# Why may $\mathbf k$ be replaced by $-i\nabla$ in $E_n(\mathbf k)$ when a slow potential is added?

## Question

I want the lowest electron level in the triangular well of a silicon MOS inversion layer. My notes start from a Bloch band $E_n(\mathbf k)$ of the perfect crystal, add the potential energy $U(\mathbf r)$ of the surface field, and then jump to

$$[E_n(-i\nabla)+U(\mathbf r)]\,f(\mathbf r)=E\,f(\mathbf r).$$

The periodic potential has vanished, and $f$ is evidently not the wave function. What is $f$, why does the band energy become an operator, and what has been dropped? I would like to see every step, with bounds on the dropped terms and one worked number for the well.

## Answer

The function $f$ is the amplitude of the wave function on the Wannier functions of band $n$. The periodic potential is still there: it is contained in $E_n$. The derivation needs one identity for shifts on the lattice and one estimate for the slow potential.

### 1. Premises and conventions

The crystal Hamiltonian is $H_0=\mathbf p^2/2m+V(\mathbf r)$, with $V$ periodic under the lattice vectors $\mathbf R$. Spin is left out. The full Hamiltonian is $H=H_0+U(\mathbf r)$, and I assume the following.

- **Isolated band.** At each $\mathbf k$, $E_n(\mathbf k)$ is separated from all other bands.
- **Localised Wannier functions.** The Bloch functions $\psi_{\mathbf k}$ of the band are periodic in $\mathbf k$, and their phases are chosen so that the Wannier functions below decay exponentially.
- **Slow potential.** $U$ is real and bounded, and $|U(\mathbf r)-U(\mathbf r')|\le g\,|\mathbf r-\mathbf r'|$. For differentiable $U$, $g$ is the largest value of $|\nabla U|$.

With cell volume $\Omega$ and $\psi_{\mathbf k}$ normalised to one in a cell, $\langle\psi_{\mathbf k}|\psi_{\mathbf k'}\rangle=\frac{(2\pi)^3}{\Omega}\delta(\mathbf k-\mathbf k')$ inside the Brillouin zone (BZ). The Wannier functions are

$$w_{\mathbf R}(\mathbf r)=w(\mathbf r-\mathbf R)=\frac{\Omega}{(2\pi)^3}\int_{\rm BZ}d^3k\;e^{-i\mathbf k\cdot\mathbf R}\,\psi_{\mathbf k}(\mathbf r).$$

Inserting the normalisation gives

$$\langle w_{\mathbf R}|w_{\mathbf R'}\rangle=\frac{\Omega}{(2\pi)^3}\int_{\rm BZ}d^3k\;e^{i\mathbf k\cdot(\mathbf R-\mathbf R')}=\delta_{\mathbf R\mathbf R'} .$$

They are therefore an orthonormal basis of the band. A state in the band is

$$\psi_f(\mathbf r)=\sum_{\mathbf R}f(\mathbf R)\,w(\mathbf r-\mathbf R),\qquad \|\psi_f\|^2=\sum_{\mathbf R}|f(\mathbf R)|^2=\|f\|^2. \tag{1}$$

### 2. The crystal Hamiltonian acts by shifts

Because $H_0\psi_{\mathbf k}=E_n(\mathbf k)\psi_{\mathbf k}$, the same calculation gives

$$\langle w_{\mathbf R}|H_0|w_{\mathbf R'}\rangle=h(\mathbf R-\mathbf R'),\qquad h(\mathbf S)=\frac{\Omega}{(2\pi)^3}\int_{\rm BZ}d^3k\;E_n(\mathbf k)\,e^{i\mathbf k\cdot\mathbf S}.$$

These are the Fourier coefficients of the periodic function $E_n$. I take them to be absolutely summable, so that

$$E_n(\mathbf k)=\sum_{\mathbf S}h(\mathbf S)\,e^{-i\mathbf k\cdot\mathbf S}. \tag{2}$$

$H_0$ does not lead out of the band, so $H_0w_{\mathbf R'}=\sum_{\mathbf R}h(\mathbf R-\mathbf R')w_{\mathbf R}$. Applied to (1), with $\mathbf S=\mathbf R-\mathbf R'$, this reads

$$H_0\psi_f=\sum_{\mathbf R}\Big[\sum_{\mathbf S}h(\mathbf S)f(\mathbf R-\mathbf S)\Big]w_{\mathbf R}. \tag{3}$$

### 3. Shifts become derivatives

So far $f$ lives on lattice points. To differentiate it, define

$$F(\mathbf k)=\sum_{\mathbf R}f(\mathbf R)e^{-i\mathbf k\cdot\mathbf R},\qquad f(\mathbf r)=\frac{\Omega}{(2\pi)^3}\int_{\rm BZ}d^3k\;F(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r}.$$

At $\mathbf r=\mathbf R$ the second formula returns the original $f(\mathbf R)$. The zone is bounded, so for fixed $\mathbf S$ the exponential series of $e^{-i\mathbf k\cdot\mathbf S}$ converges uniformly in it and may be integrated term by term:

$$f(\mathbf r-\mathbf S)=\sum_{m=0}^{\infty}\frac{(-\mathbf S\cdot\nabla)^m}{m!}f(\mathbf r)=e^{-\mathbf S\cdot\nabla}f(\mathbf r).$$

Now replace $\mathbf k$ by $-i\nabla$ in (2). The factor $e^{-i\mathbf k\cdot\mathbf S}$ turns into $e^{-\mathbf S\cdot\nabla}$, and hence

$$E_n(-i\nabla)f(\mathbf r)=\sum_{\mathbf S}h(\mathbf S)\,f(\mathbf r-\mathbf S)=\frac{\Omega}{(2\pi)^3}\int_{\rm BZ}d^3k\;E_n(\mathbf k)F(\mathbf k)e^{i\mathbf k\cdot\mathbf r}. \tag{4}$$

At $\mathbf r=\mathbf R$ this is the bracket in (3). No approximation has been made up to here: the operator $E_n(-i\nabla)$ is the band energy written as a sum of lattice translations.

### 4. The slow potential

Write $U(\mathbf r)=U(\mathbf R)+[U(\mathbf r)-U(\mathbf R)]$ separately for each term of (1). Together with (3) and (4),

$$H\psi_f=\sum_{\mathbf R}\big\{[E_n(-i\nabla)+U(\mathbf r)]f\big\}_{\mathbf r=\mathbf R}\,w_{\mathbf R}+Bf, \tag{5}$$

$$Bf=\sum_{\mathbf R}f(\mathbf R)\,[U(\mathbf r)-U(\mathbf R)]\,w_{\mathbf R}(\mathbf r).$$

Everything that the envelope equation drops is contained in $Bf$. To bound it, use $|U(\mathbf r)-U(\mathbf R)|\le g|\mathbf r-\mathbf R|$:

$$\|Bf\|^2\le g^2\sum_{\mathbf R\mathbf R'}|f(\mathbf R)||f(\mathbf R')|\,M(\mathbf R-\mathbf R'),$$

$$M(\mathbf S)=\int d^3r\;|\mathbf r|\,|w(\mathbf r)|\,|\mathbf r-\mathbf S|\,|w(\mathbf r-\mathbf S)|.$$

Next, $|f(\mathbf R)||f(\mathbf R')|\le\frac12\big(|f(\mathbf R)|^2+|f(\mathbf R')|^2\big)$, and $M(\mathbf S)=M(-\mathbf S)$. Each half of the double sum then gives the same result, and

$$\|Bf\|\le g\,\ell\,\|f\|,\qquad \ell^2=\sum_{\mathbf S}M(\mathbf S). \tag{6}$$

The length $\ell$ is finite because $w$ decays exponentially. It measures the extent of the Wannier function and plays the part of the lattice constant $a$ in the estimate "$a|\nabla U|$".

### 5. The theorem

Let $f$ be a normalised solution, at all lattice points, of

$$\boxed{\,[E_n(-i\nabla)+U(\mathbf r)]\,f(\mathbf r)=E\,f(\mathbf r)\,} \tag{7}$$

Then (5) becomes $(H-E)\psi_f=Bf$, and (6) gives $\|(H-E)\psi_f\|\le g\ell$. By the spectral theorem for the self-adjoint operator $H$, its spectrum has a point within $g\ell$ of $E$. This is the Wannier–Slater theorem with an error bound: (7) gives an energy of the full problem up to $g\ell$. If $U_0$ is the amount by which $U$ varies over the well, the bound is of relative order $\ell g/U_0$.

If the relevant band minimum lies at $\mathbf k_0$, put $f=e^{i\mathbf k_0\cdot\mathbf r}\varphi$. Each translation in (4) then produces a factor $e^{-i\mathbf k_0\cdot\mathbf S}$, so $\varphi$ obeys (7) with $E_n(\mathbf k_0-i\nabla)$. Keeping terms up to second order in $\nabla$ gives the effective-mass equation.

### 6. What the other bands do

The bound $g\ell$ covers two different effects, which can be separated. Let $P$ project on band $n$ and $Q=1-P$ on all the others. Write an eigenstate of $H$ with energy $E$ as $\psi_f+\chi$, with $\chi$ in the space of $Q$. $H_0$ does not couple the two spaces, and $Q$ removes the first sum in (5). The $Q$ part of the Schrödinger equation is therefore

$$(QHQ-E)\chi=-QBf .$$

Suppose that $E$ has distance $\Delta>0$ from the spectrum of $QHQ$ in the space of $Q$. Then the equation can be solved for $\chi$. In the $P$ part, $\langle w_{\mathbf R}|U|\chi\rangle=\langle w_{\mathbf R}|U-U(\mathbf R)|\chi\rangle=(B^\dagger\chi)(\mathbf R)$, because $w_{\mathbf R}$ is orthogonal to $\chi$. Substituting $\chi$ gives, at each lattice point,

$$[E_n(-i\nabla)+U]f+Df-B^\dagger Q\,(QHQ-E)^{-1}QB\,f=E f, \tag{8}$$

$$D_{\mathbf R\mathbf R'}=\langle w_{\mathbf R}|U|w_{\mathbf R'}\rangle-U(\mathbf R)\delta_{\mathbf R\mathbf R'} .$$

The two corrections obey

$$\|D\|\le g\ell\quad\text{(same band)},\qquad \|B^\dagger Q(QHQ-E)^{-1}QB\|\le\frac{(g\ell)^2}{\Delta}\quad\text{(other bands)}.$$

The first holds because $Df$ lists the components of $Bf$ in the orthonormal $w_{\mathbf R}$. The second holds because the inverse operator has norm $1/\Delta$. The other bands thus enter at second order in the gradient, divided by an energy separation.

### 7. A uniform field has no first-order term if $w$ is real with definite parity

Let $w$ be real with $w(-\mathbf r)=\pm w(\mathbf r)$, and consider $\mathbf m(\mathbf S)=\int d^3r\,w(\mathbf r)\,\mathbf r\,w(\mathbf r-\mathbf S)$. Substituting $\mathbf r\to\mathbf S-\mathbf r$, the two parity signs cancel and

$$\mathbf m(\mathbf S)=\mathbf S\,\langle w_{\mathbf 0}|w_{\mathbf S}\rangle-\mathbf m(\mathbf S).$$

The overlap is $\delta_{\mathbf S\mathbf 0}$, so $\mathbf m(\mathbf S)=0$ for each $\mathbf S$. Shifting the origin gives $\langle w_{\mathbf R}|\mathbf r|w_{\mathbf R'}\rangle=\mathbf R\,\delta_{\mathbf R\mathbf R'}$. For a linear potential energy the elements of $D$ then vanish, and the coupling to other bands is what remains.

### 8. The triangular well in numbers

**Field.** Let silicon fill $z>0$, with the oxide at $z<0$. The charge that terminates the surface field lies deeper than the well and has a given areal density $N_s=$ 3 × 10¹² cm$^{-2}$ in units of $e$. The compiled static dielectric constant is $\varepsilon=$ 11.7 (300 K; Ioffe Institute). Gauss's law gives

$$\mathcal F=\frac{eN_s}{\varepsilon\varepsilon_0},\qquad U(z)=e\mathcal F z,$$

with $\mathcal F=$ 46.4 MV/m.

**Band.** For the motion normal to the surface I use a model chain, with zero wave vector along the surface. It has an assumed period $a=$ 0.5 nm and an assumed mass $m_z=$ 0.9 electron masses. Its band is

$$E_c(k)=2t(1-\cos ka),\qquad t=\frac{\hbar^2}{2m_za^2},$$

so that $E_c\to\hbar^2k^2/2m_z$ for small $k$. Here $t=$ 169 meV, and the energy step per period is $u=e\mathcal Fa=$ 23.2 meV. The Wannier functions are taken real and of definite parity, so $D=0$ by section 7. The oxide is modelled by ending the chain: the sites are $z=ja$ with $j=1,2,\dots$, and $f(0)=0$.

**Solution.** From (2), $h(0)=2t$ and $h(\pm a)=-t$, so (7) reads

$$2t f_j-t(f_{j+1}+f_{j-1})+u\,j\,f_j=Ef_j .$$

The Bessel recurrence $J_{\nu-1}(x)+J_{\nu+1}(x)=(2\nu/x)J_\nu(x)$ shows that

$$f_j=J_{\,j+(2t-E)/u}\!\left(\frac{2t}{u}\right)$$

solves it, and this solution decays for $j\to\infty$. The wall condition $f_0=0$ fixes the levels:

$$J_{(2t-E)/u}\!\left(\frac{2t}{u}\right)=0 .$$

The lowest root is

$$E_1=\ \text{the lowest level of the well}$$

with the value **104 meV** above the band edge at the interface. Diagonalising a chain of 30 sites gives 104 meV.

**Effective-mass form.** With $E_c(k)$ replaced by $\hbar^2k^2/2m_z$, equation (7) becomes

$$-\frac{\hbar^2}{2m_z}f''+e\mathcal Fz\,f=Ef .$$

Its decaying solution is $\mathrm{Ai}(z/\lambda-E/e\mathcal F\lambda)$ with $\lambda=(\hbar^2/2m_ze\mathcal F)^{1/3}=$ 0.970 nm. The wall selects $E=s_1e\mathcal F\lambda$, where $-s_1$ is the first zero of $\mathrm{Ai}$ and $s_1=$ 2.338. This gives 105 meV, which is 1.09 meV above the level of the full cosine band.

**Coupling to a second band.** Add a flat lower band, placed below the edge of $E_c$ by the compiled silicon gap $E_g=$ 1.12 eV (300 K; Wing 2021). Let $z$ couple the two Wannier functions on the same site through an assumed length $d=$ 0.2 nm, and let the chain have 30 sites. The lower band then has the energies $-E_g+uj$. The potential energy rises by 0.696 eV along the chain, less than $E_g$, so these energies stay below the edge of $E_c$. Equation (8) becomes

$$2tf_j-t(f_{j+1}+f_{j-1})+\left[uj+\frac{(e\mathcal Fd)^2}{E+E_g-uj}\right]f_j=Ef_j .$$

The added term is positive, so the level moves up, by at most $(e\mathcal Fd)^2/\Delta$ with $\Delta=E+E_g-$ 30 $u$. Diagonalising both bands together gives a shift of 0.0746 meV, and the bound is 0.163 meV.

The shift by the second band is compared here with its bound and with the error of the effective-mass form relative to the one-band cosine level, as the areal density $N_s$ varies. The period $a=$ 0.5 nm, the mass $m_z=$ 0.9 electron masses, the coupling length $d=$ 0.2 nm, the gap $E_g=$ 1.12 eV and the 30 sites are held fixed. All three grow with the field; the shift stays below its bound, and both lie below the effective-mass error throughout the range shown.

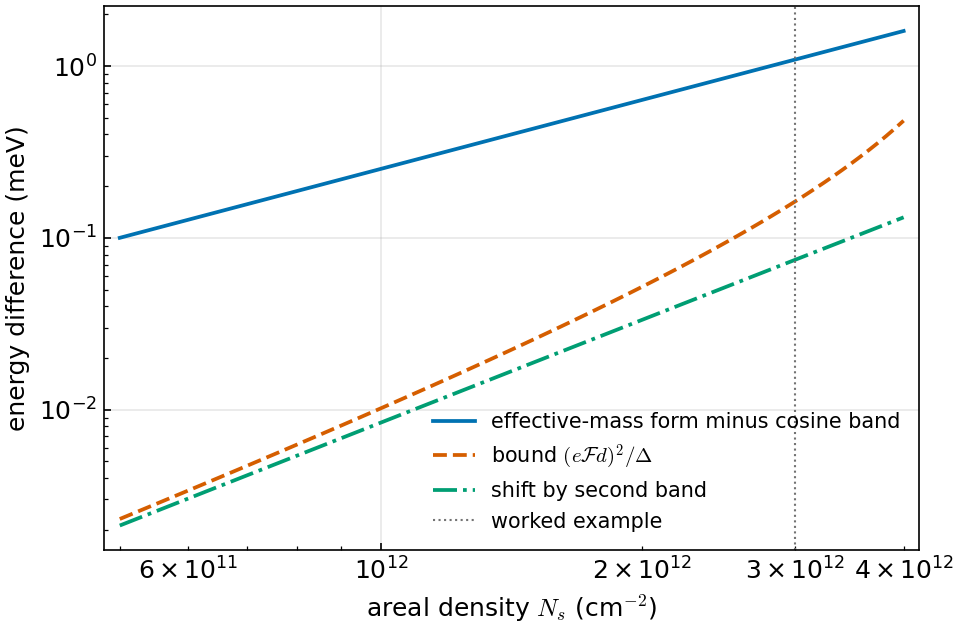

For this model well, the one-band equation therefore places the lowest level at 104 meV, and the second band raises it to 104.20 meV.